\appendix
\section{Kauzmann temperature for a hyperbolic excess heat capacity}

\subsection{Model and question}

A one-component chalcogen melt, a model of the selenium kind, is cooled at constant pressure without crystallising. All its material parameters are assumed, so the results belong to the model and not to selenium itself. Quantities are molar, and the subscript ``ex'' denotes the sample minus the crystal at the same temperature and pressure. The liquid has the excess heat capacity
\begin{equation}
\Delta C_p(T)=\frac{K}{T},\qquad K>0 .
\label{eq:cp}
\end{equation}
Here italic $K$ is a constant with the dimension of a molar energy, and upright K is the kelvin. The assumed values are $K=4500\ \mathrm{J\,mol^{-1}}$, a melting temperature $T_m=500\ \mathrm{K}$ and an entropy of melting $\Delta S_m=12\ \mathrm{J\,mol^{-1}\,K^{-1}}$. Liquid and crystal have equal Gibbs energies at $T_m$, so the enthalpy of melting is $\Delta H_m=T_m\Delta S_m=6\ \mathrm{kJ\,mol^{-1}}$.

The melt becomes a glass during cooling. At the glass transition its heat capacity drops sharply to that of the crystal, while its enthalpy and entropy are continuous. The entropy of the glass is assigned by integrating $C_p/T$ along the cooling run. These are premises of the model.

The question is how much heat $q$ the glass releases when it crystallises isothermally at $T_0=200\ \mathrm{K}$. At constant pressure, with expansion work alone, $q=H_{\mathrm{ex}}(T_0)$, counted positive when heat leaves the sample.

\subsection{A wrong attempt}

\textbf{This attempt is wrong; its answer must not be used.}

Integrating $dS_{\mathrm{ex}}=(\Delta C_p/T)\,dT$ down from the melting point gives
\begin{equation}
S_{\mathrm{ex}}(T)=\Delta S_m-\int_T^{T_m}\frac{K}{T'^2}\,dT'
=\Delta S_m-K\left(\frac1T-\frac1{T_m}\right).
\label{eq:sex}
\end{equation}
Setting this to zero gives the Kauzmann temperature,
\begin{equation}
\frac1{T_K}=\frac1{T_m}+\frac{\Delta S_m}{K},
\qquad T_K=214\ \mathrm{K}.
\label{eq:tk}
\end{equation}
The attempt now reads $T_K$ as the transition that a calorimeter registers on cooling:
\begin{equation}
\Delta C_p(T)=
\begin{cases}
K/T, & T_K<T\le T_m,\\
0, & T<T_K
\end{cases}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Since $T_0<T_K$, the excess enthalpy would stay at its value at $T_K$ down to $T_0$. The attempt therefore concludes
\begin{equation}
q_{\mathrm{wrong}}=T_m\Delta S_m-K\ln\frac{T_m}{T_K}
=2.19\ \mathrm{kJ\,mol^{-1}}
\qquad\text{(wrong)}.
\label{eq:qwrong}
\end{equation}
It also assigns the glass no excess entropy.

\subsection{The symptom}

The cooling record of the model places the drop in heat capacity at an assumed glass transition temperature $T_g=300\ \mathrm{K}$, which lies above $T_K$. An entropy balance exposes the conflict. If the attempt were right, the recorded area under $\Delta C_p/T$ between $T_K$ and $T_m$ would equal $\Delta S_m$. The record has $\Delta C_p=0$ below $T_g$, so its area is
\begin{equation}
\int_{T_K}^{T_m}\frac{\Delta C_p}{T}\,dT
=K\left(\frac1{T_g}-\frac1{T_m}\right)
=6\ \mathrm{J\,mol^{-1}\,K^{-1}} .
\label{eq:area}
\end{equation}
This is 50 per cent of the entropy of melting. The remainder has not been removed by cooling and is still present in the glass.

\subsection{The faulty line}

The fault is Eq.~(\ref{eq:wrong}). Equation~(\ref{eq:sex}) holds for the liquid, and Eq.~(\ref{eq:tk}) correctly locates the zero of that expression. But in this run the sample is liquid only down to $T_g$. Between $T_g$ and $T_K$, the term $K/T$ continues the heat capacity of a liquid that the run does not contain. Thus $T_K$ is an extrapolated temperature, not the position of a measured transition.

\subsection{The mended derivation}

The heat capacity along the run is
\begin{equation}
\Delta C_p(T)=
\begin{cases}
K/T, & T_g<T\le T_m,\\
0, & T<T_g .
\end{cases}
\label{eq:right}
\end{equation}
Equation~(\ref{eq:sex}) therefore applies to the sample down to $T_g$. Substituting $\Delta S_m=K(1/T_K-1/T_m)$ from Eq.~(\ref{eq:tk}) gives the entropy frozen into the glass,
\begin{equation}
S_g=S_{\mathrm{ex}}(T_g)
=K\left(\frac1{T_K}-\frac1{T_g}\right)
=6\ \mathrm{J\,mol^{-1}\,K^{-1}} .
\label{eq:sg}
\end{equation}
For $K>0$ this is positive precisely when $T_K<T_g$. A glass with positive frozen-in excess entropy thus has its extrapolated $T_K$ below its glass transition in this model.

The enthalpy follows from $dH_{\mathrm{ex}}=\Delta C_p\,dT$. Below $T_g$ the integrand is zero, and hence
\begin{equation}
q=H_{\mathrm{ex}}(T_0)
=T_m\Delta S_m-\int_{T_g}^{T_m}\frac KT\,dT
=T_m\Delta S_m-K\ln\frac{T_m}{T_g}.
\label{eq:q}
\end{equation}
With the assumed parameters, $q=3.70\ \mathrm{kJ\,mol^{-1}}$.

The excess entropies, in $\mathrm{J\,mol^{-1}\,K^{-1}}$, separate the three descriptions:

\begin{center}
\begin{tabular}{lccc}
\hline
Temperature & Extrapolated liquid & Wrong attempt & Cooling run\\
\hline
$T_m=500$ K & 12 & 12 & 12\\
$T_g=300$ K & 6 & 6 & 6\\
$T_K=214$ K & 0 & 0 & 6\\
$T_0=200$ K & $-1.50$ & 0 & 6\\
\hline
\end{tabular}
\end{center}

The extrapolated liquid has a negative excess entropy at $T_0$. The sample does not follow that curve: its excess entropy has been constant since $T_g$.

Where does the excess entropy of the sample part from that of the extrapolated liquid, and how much of it remains at $T_0$? The plot shows $S_{\mathrm{ex}}(T)$ in the three descriptions, with $K=4500\ \mathrm{J\,mol^{-1}}$, $T_m=500\ \mathrm{K}$, $\Delta S_m=12\ \mathrm{J\,mol^{-1}\,K^{-1}}$ and $T_g=300\ \mathrm{K}$ held fixed. All three curves coincide above $T_g$; there the cooling run levels off at $S_g=6\ \mathrm{J\,mol^{-1}\,K^{-1}}$ and keeps this value down to $T_0$, while the wrong attempt follows the liquid to zero at $T_K$ and only then levels off.

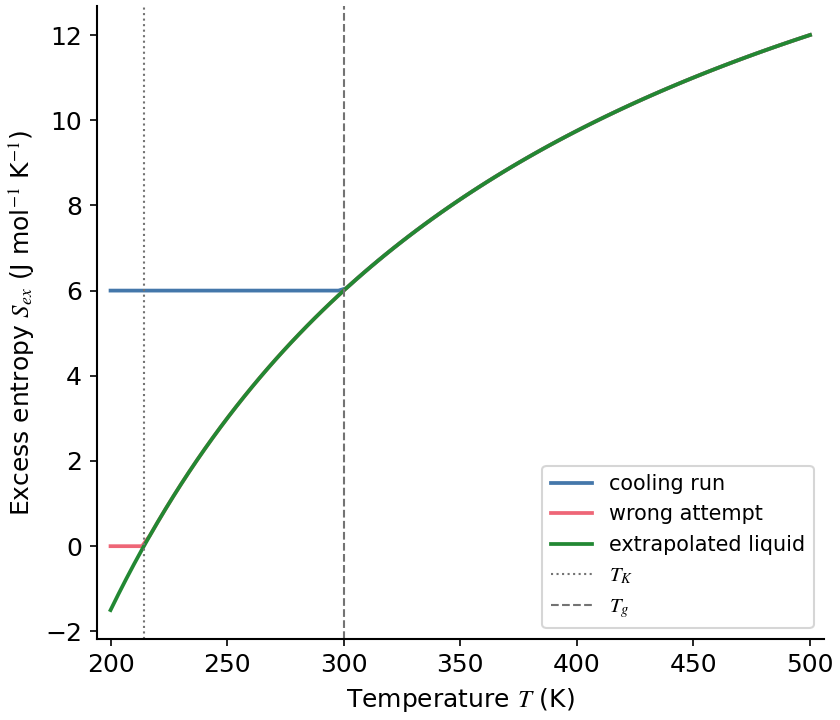

\subsection{Size of the error}

Subtracting Eq.~(\ref{eq:qwrong}) from Eq.~(\ref{eq:q}) cancels the melting terms:
\begin{equation}
q-q_{\mathrm{wrong}}=K\ln\frac{T_g}{T_K}
=1.51\ \mathrm{kJ\,mol^{-1}} .
\label{eq:error}
\end{equation}
The attempt underestimates the heat of crystallisation by 40.9 per cent of its correct value. It places the calorimetric transition 85.7 K too low and misses the entire frozen-in entropy $S_g$.

The two temperatures also respond differently to a change in the cooling run. If another run of the same model liquid freezes at a different $T_g$, then $T_K$ is unchanged, because Eq.~(\ref{eq:tk}) contains $T_m$, $\Delta S_m$ and $K$ but not $T_g$. The released heat does change, according to
\begin{equation}
\frac{dq}{dT_g}=\frac K{T_g}
=15\ \mathrm{J\,mol^{-1}\,K^{-1}}
\label{eq:slope}
\end{equation}
at the assumed $T_g$, provided that $T_0$ remains below the new transition. A glass that freezes at a higher temperature therefore releases more heat on crystallising at $T_0$, although its extrapolated Kauzmann temperature is the same.